BASE-CURRENT REVERSAL VOLTAGE AND ITS SHIFT AS GAIN AGES

1. Conventions and result

Device: npn silicon transistor, emitter junction forward biased, collector junction reverse biased.

V = collector-base voltage, counted positive in reverse bias.
B = BVCBO, the collector-base breakdown voltage with the emitter open.
V_BE = voltage across the emitter junction itself.
I_C and I_B are positive into the device; I_E is positive out of it.
I_n = size of the electron current that enters the collector depletion layer from the base.
I_b = base current without avalanche, at the same V_BE.
β = I_n/I_b = gain without avalanche.

This β differs from the terminal ratio I_C/I_B at high V, because the terminal ratio contains avalanche current. Both derivations take I_n and β as independent of V at fixed V_BE.

Avalanche multiplication follows

M(V) = 1/(1 − x), x = (V/B)ⁿ, 0 ≤ V < B, n > 0.   (1)

The reversal voltage V_r is the voltage at which I_B passes from positive to negative:

V_r = B/(1 + β)^(1/n).   (2)

Let stress lower the gain from β₀ to β₁, with B and n unchanged. Let V₀ and V₁ be the reversal voltages before and after stress. Then

V₁/V₀ = [(1 + β₀)/(1 + β₁)]^(1/n).   (3)

Since β₁ < β₀, the ratio exceeds 1: the reversal voltage rises.

Model transistor for the numbers: β₀ = 100 before stress, β₁ = 50 after stress, assumed B = 20 V, assumed n = 4. The voltages below belong to this model.

2. Route A: current balance at the terminals

Method: write the base current as a function of V, find its zero, compare two gains.

Step A1. Currents without avalanche.
The collector receives I_n. The base terminal supplies I_b = I_n/β, which feeds recombination and hole injection into the emitter. The emitter current is

I_E = I_n + I_n/β = I_n(1 + β)/β.   (A1)

Step A2. Currents with avalanche.
The electron current leaving the depletion layer on the collector side is M I_n. Of this, (M − 1)I_n comes from electron-hole pairs made inside the layer. The field drives the electrons to the collector and the holes to the base.
V_BE is fixed, so I_E keeps the value (A1). Current conservation gives

I_B = I_E − I_C = I_n(1 + β)/β − M I_n
    = I_n[1/β − (M − 1)].   (A2)

The first term is the hole demand of the base. The second is the hole supply from avalanche. The terminal carries the difference.

Step A3. Reversal condition.
I_n > 0, so I_B = 0 requires

M − 1 = 1/β, that is M = (1 + β)/β.   (A3)

By (1), M rises continuously from 1 at V = 0 and grows without bound as V → B. Hence I_B falls continuously from I_n/β > 0 to negative values. It has one zero, and the current changes sign there from positive to negative.

Step A4. Solve for the voltage.
Put (1) into (A3) and invert both sides:

1 − (V_r/B)ⁿ = β/(1 + β),
(V_r/B)ⁿ = 1 − β/(1 + β) = 1/(1 + β).

The positive n-th root is (2).

Step A5. Compare fresh and aged states.

V₀ = B(1 + β₀)^(−1/n),
V₁ = B(1 + β₁)^(−1/n).

Division removes B and gives (3).

Numbers.
Fresh: M − 1 at reversal = 0.0100, V₀ = 6.31 V.
Aged: M − 1 at reversal = 0.0200, V₁ = 7.48 V.
Shift: V₁ − V₀ = 1.18 V; ratio V₁/V₀ = 1.186.

Sign check between the two voltages.
Take V = 7 V and I_n = 1 mA in both states. From (A2),

fresh: I_B = −0.00523 mA,
aged:  I_B = 0.00477 mA.

The avalanche hole current is the same in both states. The aged base demands more holes. At this voltage the fresh base current is reversed and the aged one is not.

Where does the base current change sign before and after ageing? The figure shows I_B from (A2) against V for β₀ = 100 and β₁ = 50, with I_n = 1 mA, B = 20 V and n = 4 held fixed. The aged curve lies above the fresh one by the same amount at every voltage, so it crosses zero later, at V₁ = 7.48 V instead of V₀ = 6.31 V.

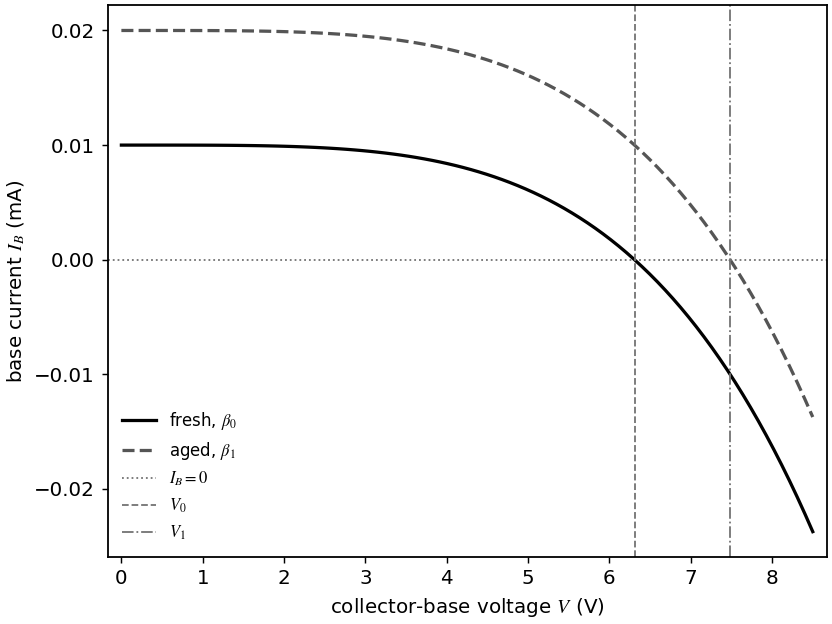

The same condition at fixed emitter current.
Define α = I_n/I_E without avalanche. From (A1), α = β/(1 + β). Then

I_B = I_E(1 − αM),   (A4)

and reversal means αM = 1, which is (A3). Fixing I_E instead of V_BE therefore leaves (2) unchanged, provided β is the gain at the chosen operating point.

Ageing written as added base current.
Suppose stress adds a non-avalanche base current ΔI at fixed V_BE and leaves I_n unchanged. Then

1/β₁ = 1/β₀ + ΔI/I_n.   (A5)

With d = β₀ ΔI/I_n, the added current divided by the fresh base current, β₁ = β₀/(1 + d). Equation (3) becomes

V₁/V₀ = [(1 + β₀)(1 + d)/(1 + d + β₀)]^(1/n).   (A6)

d = 0 gives 1, as it must. For d → ∞ the bracket tends to 1 + β₀, so V₁ → B: with vanishing gain, reversal moves to the collector-base breakdown voltage.
For the model, d = 1 and ΔI = 0.0100 mA at I_n = 1 mA.

Shift for several aged gains, all from β₀ = 100:

β₁ | V₁ (V) | V₁/V₀
80 | 6.67 | 1.057
60 | 7.16 | 1.134
20 | 9.34 | 1.481
10 | 11.0 | 1.741

Inverse reading.
If V₀, V₁, β₀ and n are known, (3) gives the aged gain:

β₁ = (1 + β₀)(V₀/V₁)ⁿ − 1.   (A7)

3. Route B: reproduction of carriers with the base open

Method: follow carriers from one generation to the next, find the voltage at which the population sustains itself, then follow that critical state during ageing. The multiplication formula (1) is not used as input; it comes out as a by-product.

Step B1. Offspring of one carrier track.
Let the depletion layer extend from z = 0 at the base to z = W at the collector. Electrons move towards W, holes towards 0. Let both have the same ionisation coefficient a(z), the mean number of pairs made per unit path. Define

x = ∫₀ᵂ a(z) dz.   (B1)

An electron injected at z = 0 crosses the whole layer and directly makes x pairs on average.
For a pair born at z = s, the electron covers s to W and the hole covers s to 0. Together they directly make

∫ₛᵂ a dz + ∫₀ˢ a dz = x   (B2)

pairs on average. The birthplace s drops out. An injected electron and a pair thus have the same mean number of direct daughter pairs.

Step B2. Feedback through the base.
Each pair delivers one hole to the base. With the base terminal open, that hole can leave only by recombination or by injection into the emitter. By the definition of β, β electrons reach the collector layer for each hole consumed in these two ways. One pair therefore causes β new injected electrons on average.

Step B3. Reproduction matrix.
Let E_k and P_k be the mean numbers of injected electrons and of pairs in generation k. Then

E_(k+1) = β P_k,
P_(k+1) = x E_k + x P_k.   (B3)

The matrix acting on the column (E, P) is

A = [[0, β], [x, x]].

Its eigenvalues λ solve

p(λ) = λ² − xλ − βx = 0.   (B4)

For x > 0 and β > 0 the product of the roots, −βx, is negative and their sum, x, is positive. There is one positive root, and it has the larger absolute value:

λ₊ = [x + √(x² + 4βx)]/2.   (B5)

This root governs the growth from generation to generation.

Step B4. Critical state.
p(0) < 0 and p has one positive root, so λ₊ < 1 exactly when p(1) > 0. Now

p(1) = 1 − x(1 + β).   (B6)

Three cases follow:

x < 1/(1 + β): λ₊ < 1, the population dies out.
x = 1/(1 + β): λ₊ = 1, the population sustains itself.
x > 1/(1 + β): λ₊ > 1, the population grows.

In the critical case the steady populations obey E = βP with both positive. A steady collector current then flows with no base current.

Step B5. Critical state = reversal of the base current.
Now connect the base and fix V_BE, so that the injection rate E per unit time is held constant. Let P be the pair rate and h the rate at which the terminal supplies holes. Steady flow requires

E = β(P + h),
P = x(E + P).   (B7)

For x < 1 the second line gives P = xE/(1 − x). The first line then gives

h = E/β − xE/(1 − x)
  = E[1 − x(1 + β)]/[β(1 − x)].   (B8)

The denominator is positive. Hence h > 0 below the critical x, h = 0 at it and h < 0 above it. With q the elementary charge, I_B = qh. The critical state of the open-base device is the reversal point of the biased device.

Step B6. From x to voltage.
With the emitter open, no electrons are injected and (B3) reduces to P_(k+1) = xP_k. The critical value is x = 1, which defines breakdown at V = B. Let the ionisation integral follow the power law

x = (V/B)ⁿ,   (B9)

which has this value at V = B. The critical condition becomes

(V_r/B)ⁿ(1 + β) = 1,   (B10)

and its positive root is (2).

By-product: the number of electrons collected per injected electron is

(E + P)/E = 1 + x/(1 − x) = 1/(1 − x).

This is (1), obtained from equal ionisation coefficients and (B9).

Step B7. Follow the critical state during ageing.
Let β fall continuously from β₀ to β₁, with B and n fixed. Equation (B10) holds at each stage. Take its logarithm and differentiate:

n dV_r/V_r + dβ/(1 + β) = 0,
dV_r/V_r = −dβ/[n(1 + β)].   (B11)

A loss of gain, dβ < 0, raises V_r. Integrate from the fresh to the aged state:

ln(V₁/V₀) = −(1/n)∫ dβ/(1 + β), from β₀ to β₁
          = (1/n) ln[(1 + β₀)/(1 + β₁)].   (B12)

Exponentiation gives (3).

Numbers.
At V = 7 V the model has x = 0.0150. From (B5),

fresh: λ₊ = 1.233,
aged:  λ₊ = 0.8737.

With the base open, the fresh population grows at this voltage and the aged one dies out. This agrees with the signs of I_B found by Route A.

To first order, (B11) gives a relative voltage rise of 1/[n(1 + β₀)] = 0.00248 for the first unit of gain lost.

4. What each route assumes

Shared premises

S1. One base node. V_BE has the same value over the emitter area, so a single I_n and a single β describe the device.

S2. No primary leakage through the collector junction. The holes reaching the base from that junction come from avalanche started by injected electrons.

S3. Gain independent of V. If base narrowing makes β depend on V, the zero of (A2) obeys

(V_r/B)ⁿ[1 + β(V_r)] = 1.

Equation (3) then still relates two such zeros if β₀ is taken at V₀ and β₁ at V₁, each without avalanche.

S4. Stress changes β and leaves B and n alone. If it changes all three, (2) applied to each state gives

V₁/V₀ = (B₁/B₀)(1 + β₀)^(1/n₀)/(1 + β₁)^(1/n₁).   (4)

A measured voltage shift then does not determine β₁ unless B₁ and n₁ are known.

Premises of Route A

A-i. The multiplication of electrons entering from the base is known as a function M(V). Its microscopic origin does not enter.

A-ii. M has the form (1). Condition (A3) needs no such form: it holds for any M(V). The power 1/n in (2) and (3) comes from the form (1).

A-iii. The avalanche holes do not alter I_E at fixed V_BE. This permits the use of (A1) in (A2).

Premises of Route B

B-i. Electrons and holes have equal ionisation coefficients that depend on position alone. Without equality, the sum in (B2) depends on the birthplace, and a single number x no longer describes all pairs.

B-ii. The ionisation integral follows (B9).

B-iii. Each hole consumed in the base corresponds to β injected electrons, with β independent of current. The growth and decay in step B4 use this linearity. The steady balance (B7) needs β at the operating current alone.

B-iv. For (B12), β changes along a continuous path. The result depends on the end points, since the integrand is the derivative of ln(1 + β).

Test of S2: add leakage
Let a voltage-independent primary leakage I₀ cross the collector junction and be multiplied by the same M. It returns a hole current M I₀ to the base. With ℓ = I₀/I_n,

I_B/I_n = 1/β − (M − 1) − Mℓ.   (5)

Setting this to zero gives M = (1 + β)/[β(1 + ℓ)]. With (1),

(V_r/B)ⁿ = 1 − β(1 + ℓ)/(1 + β) = (1 − ℓβ)/(1 + β).   (6)

A reversal at V > 0 requires ℓβ < 1. Leakage lowers V_r, because it supplies part of the hole demand. If ℓ is the same before and after stress,

V₁/V₀ = {[(1 + β₀)/(1 + β₁)] × [(1 − ℓβ₁)/(1 − ℓβ₀)]}^(1/n).   (7)

For β₁ < β₀ and ℓ > 0 the second bracket exceeds 1, so the ratio exceeds (3).
With an assumed I₀ = 0.001 mA and I_n = 1 mA, the model gives V₀ = 6.14 V, V₁ = 7.39 V and V₁/V₀ = 1.202.

Test of B-i: let electrons alone ionise
Let a_e(z) be the electron coefficient and let holes make no pairs. The electron current J obeys dJ/dz = a_e J. Hence

M = exp(y), y = ∫₀ᵂ a_e dz.   (8)

Route A's condition (A3) still applies and gives

y_r = ln(1 + 1/β).   (9)

If y = (V/V_a)ᵐ with constants V_a > 0 and m > 0, the shift is

V₁/V₀ = [ln(1 + 1/β₁)/ln(1 + 1/β₀)]^(1/m).   (10)

This is a different law from (3). For β → ∞, (1 + β) ln(1 + 1/β) → 1, so the brackets of (3) and (10) approach each other when both gains grow at a fixed ratio.
With m set equal to the assumed n, (10) gives 1.1877 for the model gains, against 1.1863 from (3).

What the agreement of the routes establishes
Route A starts from a given M(V) and balances terminal currents. Route B starts from equal ionisation coefficients and finds where carriers replace themselves. Under S1–S4 and their own premises, both give

V_r = BVCBO/(1 + β)^(1/n),
V₁/V₀ = [(1 + β₀)/(1 + β₁)]^(1/n).